\section*{Bethe sum rule and the shell shares of carbon in graphite}

\subsection*{1. Premises and conventions}

I want the total generalised oscillator strength at fixed momentum transfer $\hbar\mathbf q$, with $\mathbf q\neq 0$, for $N$ non-relativistic electrons in the field of fixed nuclei. The Hamiltonian is
\begin{equation}
H=\sum_{j=1}^{N}\frac{\mathbf p_j^2}{2m}+U(\mathbf r_1,\dots,\mathbf r_N),\qquad \mathbf p_j=-i\hbar\nabla_j .
\label{eq:H}
\end{equation}
I assume that $U$ is a real multiplicative function, so that it commutes with every position operator. It contains the attraction to the nuclei and the full electron--electron repulsion. There is no magnetic field and no spin--orbit term. Then $H$ is real, and I can choose all its eigenfunctions real.

I write $H|n\rangle=E_n|n\rangle$ and $E_{n0}=E_n-E_0$. The states $|n\rangle$ form a complete orthonormal set, and $\sum_n$ includes an integral over the continuum. The initial state $|0\rangle$ is normalised and real. With
\begin{equation}
\rho=\sum_{j=1}^{N}e^{i\mathbf q\cdot\mathbf r_j},\qquad
F_n(\mathbf q)=\langle n|\rho|0\rangle,\qquad
E_q=\frac{\hbar^2q^2}{2m},
\end{equation}
the generalised oscillator strength is
\begin{equation}
f_n(\mathbf q)=\frac{2mE_{n0}}{\hbar^2q^2}\,|F_n(\mathbf q)|^2=\frac{E_{n0}}{E_q}\,|F_n(\mathbf q)|^2 .
\label{eq:gos}
\end{equation}
The term $n=0$ has $E_{n0}=0$ and contributes nothing.

\subsection*{2. The two commutators}

Since $U$ commutes with $\rho$, I need the kinetic energy alone. Moving $\mathbf p_j$ through the exponential shifts it by $\hbar\mathbf q$:
\begin{equation}
\mathbf p_j\,e^{i\mathbf q\cdot\mathbf r_j}=e^{i\mathbf q\cdot\mathbf r_j}(\mathbf p_j+\hbar\mathbf q).
\end{equation}
Applying this twice gives $\mathbf p_j^2e^{i\mathbf q\cdot\mathbf r_j}=e^{i\mathbf q\cdot\mathbf r_j}(\mathbf p_j+\hbar\mathbf q)^2$. I subtract $e^{i\mathbf q\cdot\mathbf r_j}\mathbf p_j^2$, divide by $2m$ and sum over $j$:
\begin{equation}
[H,\rho]=\sum_j e^{i\mathbf q\cdot\mathbf r_j}\left(E_q+\frac{\hbar\,\mathbf q\cdot\mathbf p_j}{m}\right).
\label{eq:single}
\end{equation}

Next I take the commutator with $\rho^\dagger=\sum_k e^{-i\mathbf q\cdot\mathbf r_k}$. It commutes with the exponentials and with the number $E_q$, which leaves the momentum term. For $k\neq j$ the factor $e^{-i\mathbf q\cdot\mathbf r_k}$ also commutes with $\mathbf p_j$. For $k=j$,
\begin{equation}
[e^{-i\mathbf q\cdot\mathbf r_j},\mathbf q\cdot\mathbf p_j]
=i\hbar\,\mathbf q\cdot\nabla_j e^{-i\mathbf q\cdot\mathbf r_j}
=\hbar q^2e^{-i\mathbf q\cdot\mathbf r_j}.
\end{equation}
The two exponentials cancel, and each electron contributes $\hbar^2q^2/m$. Hence
\begin{equation}
[\rho^\dagger,[H,\rho]]=\frac{N\hbar^2q^2}{m}=2NE_q .
\label{eq:double}
\end{equation}
The right-hand side is a number: the interaction and the initial state have dropped out.

\subsection*{3. From the double commutator to the sum}

I write the double commutator out and take its expectation value in $|0\rangle$:
\begin{equation}
\langle0|\rho^\dagger H\rho-\rho^\dagger\rho H-H\rho\rho^\dagger+\rho H\rho^\dagger|0\rangle .
\end{equation}
In the second and third terms $H$ acts on $|0\rangle$ or $\langle0|$ and gives $E_0$. Also $\rho\rho^\dagger=\rho^\dagger\rho$, because both are functions of position. Inserting the complete set in all terms, I find
\begin{equation}
\sum_nE_{n0}\left(|\langle n|\rho|0\rangle|^2+|\langle n|\rho^\dagger|0\rangle|^2\right)=2NE_q .
\label{eq:both}
\end{equation}
This contains the strengths for $\mathbf q$ and for $-\mathbf q$ together. To separate them I use the real eigenfunctions. Complex conjugation of the matrix element changes the exponential and nothing else, so
\begin{equation}
\langle n|\rho^\dagger|0\rangle=\langle n|\rho|0\rangle^{*}.
\end{equation}
The two terms in (\ref{eq:both}) are therefore equal, and each sum is $NE_q$. Division by $E_q$ gives the Bethe sum rule
\begin{equation}
\boxed{\;\sum_nf_n(\mathbf q)=N\quad\text{for every }\mathbf q\neq0\;}
\label{eq:bethe}
\end{equation}

I have used that $|0\rangle$ is a real eigenstate, not that it is the lowest one. The rule therefore also holds for an excited initial state, for which downward transitions carry negative strength. I need this in Section~5.

\subsection*{4. Where the strength sits at large $q$}

Now let $|0\rangle$ be the ground state, so that every $f_n\geq0$. I also assume that its kinetic energy is finite and set $P^2=\langle0|\mathbf p_j^2|0\rangle$, which by antisymmetry is the same for all $j$. Because $(H-E_0)\rho|0\rangle=[H,\rho]|0\rangle$, equation (\ref{eq:single}) gives
\begin{equation}
(H-E_0-E_q)\,\rho|0\rangle=\sum_je^{i\mathbf q\cdot\mathbf r_j}\,\frac{\hbar\,\mathbf q\cdot\mathbf p_j}{m}|0\rangle .
\label{eq:resid}
\end{equation}
The exponentials leave norms unchanged, and $\|\mathbf q\cdot\mathbf p_j|0\rangle\|\leq qP$. By the triangle inequality the norm of the right-hand side is at most $N\hbar qP/m$. I square, expand the left-hand side in the states $|n\rangle$, and divide by $E_q^2$. With $x_n=E_{n0}/E_q$,
\begin{equation}
\sum_n(x_n-1)^2|F_n|^2\leq\frac{4N^2P^2}{\hbar^2q^2}.
\label{eq:spread}
\end{equation}

Choose any $\delta>0$ and consider the states with $|x_n-1|\geq\delta$. For them $1\leq(x_n-1)^2/\delta^2$ and $|x_n-1|\leq(x_n-1)^2/\delta$, so
\begin{equation}
x_n\leq1+|x_n-1|\leq(x_n-1)^2\left(\frac1{\delta^2}+\frac1\delta\right).
\end{equation}
Since $f_n=x_n|F_n|^2$, the strength outside the window obeys
\begin{equation}
\sum_{|x_n-1|\geq\delta}f_n\leq\left(\frac1{\delta^2}+\frac1\delta\right)\frac{4N^2P^2}{\hbar^2q^2}\;\longrightarrow\;0\qquad(q\to\infty).
\label{eq:ridge}
\end{equation}
The total stays at $N$. For large $q$ the whole strength thus gathers at energies within any chosen fraction $\delta$ of $E_q=\hbar^2q^2/(2m)$, which is the Bethe ridge.

\subsection*{5. Dividing the strength between shells}

The sum rule fixes the total of 6 per carbon atom. To divide it I need a model, and I assume the following one. The sites are independent. On each site the electrons move independently in a Coulomb potential with effective charge $Z_e$. Two electrons fill $1s$, and each of the four $n=2$ orbitals holds one electron of either spin. I choose real orbitals with energies $\varepsilon_i$ and assign each transition to the shell that the electron leaves.

For a single determinant, the Slater--Condon rules reduce $F_n$ to $\pm\langle b|e^{i\mathbf q\cdot\mathbf r}|i\rangle$. Here an electron goes from orbital $i$ to an orbital $b$ that is empty for its spin. I define
\begin{equation}
g_{ib}=\frac{\varepsilon_b-\varepsilon_i}{E_q}\,|\langle b|e^{i\mathbf q\cdot\mathbf r}|i\rangle|^2 .
\end{equation}
Equation (\ref{eq:bethe}) with $N=1$ gives $\sum_bg_{ib}=1$ over all orbitals, occupied or not. Real orbitals also give $g_{bi}=-g_{ib}$.

Each electron in a valence orbital $b$ blocks the transition $1s\to b$ for the one $1s$ electron of equal spin. The K shell therefore loses
\begin{equation}
\tau(q)=\sum_{b\in\{2s,2p\}}g_{1s,b}(q).
\end{equation}
For the valence electrons the filled $1s$ orbital blocks the downward transitions, whose total strength is $-\tau$. Other blocked transitions join orbitals of equal energy and carry no strength. The shares are
\begin{equation}
S_K=2-\tau,\qquad S_V=4+\tau,\qquad S_K+S_V=6 .
\label{eq:shares}
\end{equation}

It remains to find $\tau$. I measure length in units of $a_0/Z_e$, with $s$ the scaled radius, $\kappa=qa_0/Z_e$, and the $z$ axis along $\mathbf q$. The orbitals are
\begin{equation}
\phi_{1s}=\frac{e^{-s}}{\sqrt\pi},\qquad
\phi_{2s}=\frac{(2-s)e^{-s/2}}{4\sqrt{2\pi}},\qquad
\phi_{2p_z}=\frac{z\,e^{-s/2}}{4\sqrt{2\pi}} .
\end{equation}
The matrix elements follow from
\begin{equation}
\int\frac{e^{i\kappa z-\lambda s}}{s}\,d^3s=\frac{4\pi}{\lambda^2+\kappa^2}
\end{equation}
by differentiation. One factor $-\partial_\lambda$ removes the denominator $s$, a second one supplies a factor $s$, and $-i\partial_\kappa$ supplies a factor $z$:
\begin{align}
\int e^{i\kappa z-\lambda s}\,d^3s&=\frac{8\pi\lambda}{(\lambda^2+\kappa^2)^2},\\
\int s\,e^{i\kappa z-\lambda s}\,d^3s&=\frac{8\pi(3\lambda^2-\kappa^2)}{(\lambda^2+\kappa^2)^3},\\
\int z\,e^{i\kappa z-\lambda s}\,d^3s&=\frac{32\pi i\lambda\kappa}{(\lambda^2+\kappa^2)^3}.
\end{align}
I set $\lambda=3/2$ and $D=\kappa^2+9/4$. Then
\begin{equation}
\langle2s|e^{i\kappa z}|1s\rangle=\frac{4\sqrt2\,\kappa^2}{D^3},\qquad
\langle2p_z|e^{i\kappa z}|1s\rangle=\frac{6\sqrt2\,i\kappa}{D^3},
\end{equation}
while $2p_x$ and $2p_y$ give zero by symmetry. The squares add up to $(32\kappa^4+72\kappa^2)/D^6=32\kappa^2/D^5$. With the Rydberg energy $R_y$, the excitation energy is $\frac34Z_e^2R_y$ and $E_q=\kappa^2Z_e^2R_y$, so
\begin{equation}
\tau(q)=\frac{3}{4\kappa^2}\,\frac{32\kappa^2}{D^5}=\frac{24}{(\kappa^2+9/4)^5}.
\label{eq:tau}
\end{equation}
The transfer falls as $q$ grows, and the shares tend to 2 and 4.

\subsection*{6. Numerical illustration: a graphite wiring film}

In the first Born approximation, with the kinematic factors of the projectile divided out, the loss spectrum at fixed $\mathbf q$ is proportional to $\sum_n|F_n|^2\delta(E-E_{n0})$. For a film of volume $V$ I normalise it as
\begin{equation}
L(\mathbf q,E)=\frac{\pi e^2}{\varepsilon_0q^2V}\sum_n|F_n|^2\,\delta(E-E_{n0}).
\end{equation}
A neutral film with $n_C$ carbon atoms per volume has $N/V=6n_C$. Weighting by $E$ and using (\ref{eq:bethe}), I get
\begin{equation}
\int_0^\infty E\,L(\mathbf q,E)\,dE=\frac{\pi e^2\hbar^2}{2\varepsilon_0m}\,6n_C .
\label{eq:area}
\end{equation}

The compiled lattice constants are $a=$ 2.461 \AA{} at 300 K (Wikipedia) and $c=$ 6.7076 \AA{} at 297 K (Lebedeva 2016). The AB cell has volume $\frac{\sqrt3}2a^2c$ and holds four atoms, so $n_C=$ 114 nm$^{-3}$. The weighted area (\ref{eq:area}) is then 1480 eV$^2$ at every $\mathbf q\neq0$.

For the division I take $q=$ 5 \AA$^{-1}$ and an assumed effective charge $Z_e=$ 5.5. This gives $\kappa=$ 0.481 and $\tau=$ 0.255. The model's shares are
\begin{center}
\begin{tabular}{lccc}
 & strength per atom & share (\%) & weighted area (eV$^2$)\\
K shell & 1.74 & 29.1 & 430\\
valence & 4.26 & 70.9 & 1050
\end{tabular}
\end{center}
In the limit $q\to0$ the model gives $\tau=$ 0.416 for any $Z_e$, hence a K-shell strength of 1.58 and a valence strength of 4.42 per atom. At each $q$ the valence electrons gain the strength that the Pauli principle takes from the K shell, and the sum stays at 6.

The strength $\tau$ transferred from the K shell to the valence electrons falls steadily as $q$ grows, and it falls more slowly for a larger effective charge. The curves show $\tau(q)$ from (\ref{eq:tau}) for the assumed $Z_e=$ 5.5 and, for comparison, for $Z_e=4$ and $Z_e=7$. They start together near 0.416 at small $q$ and separate at intermediate $q$, where the division between the shells depends on the choice of $Z_e$.

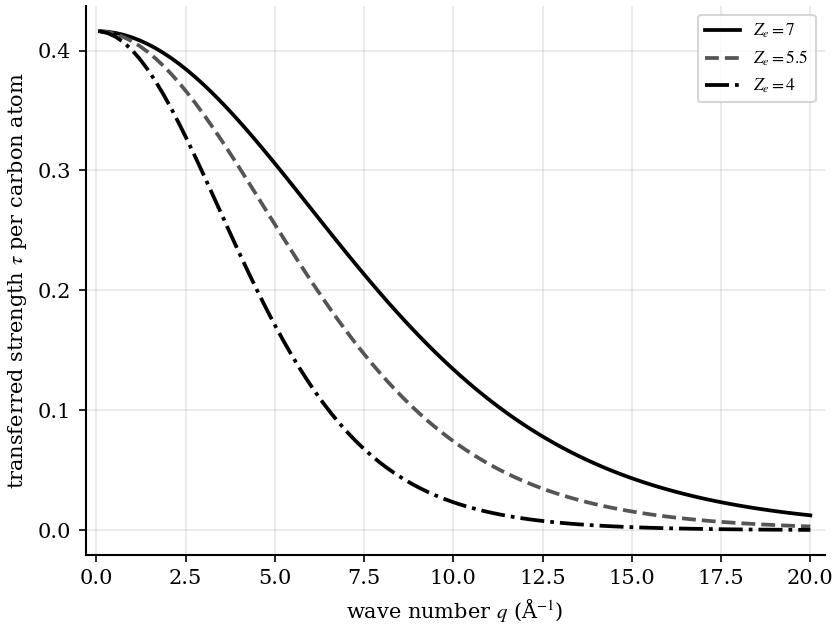

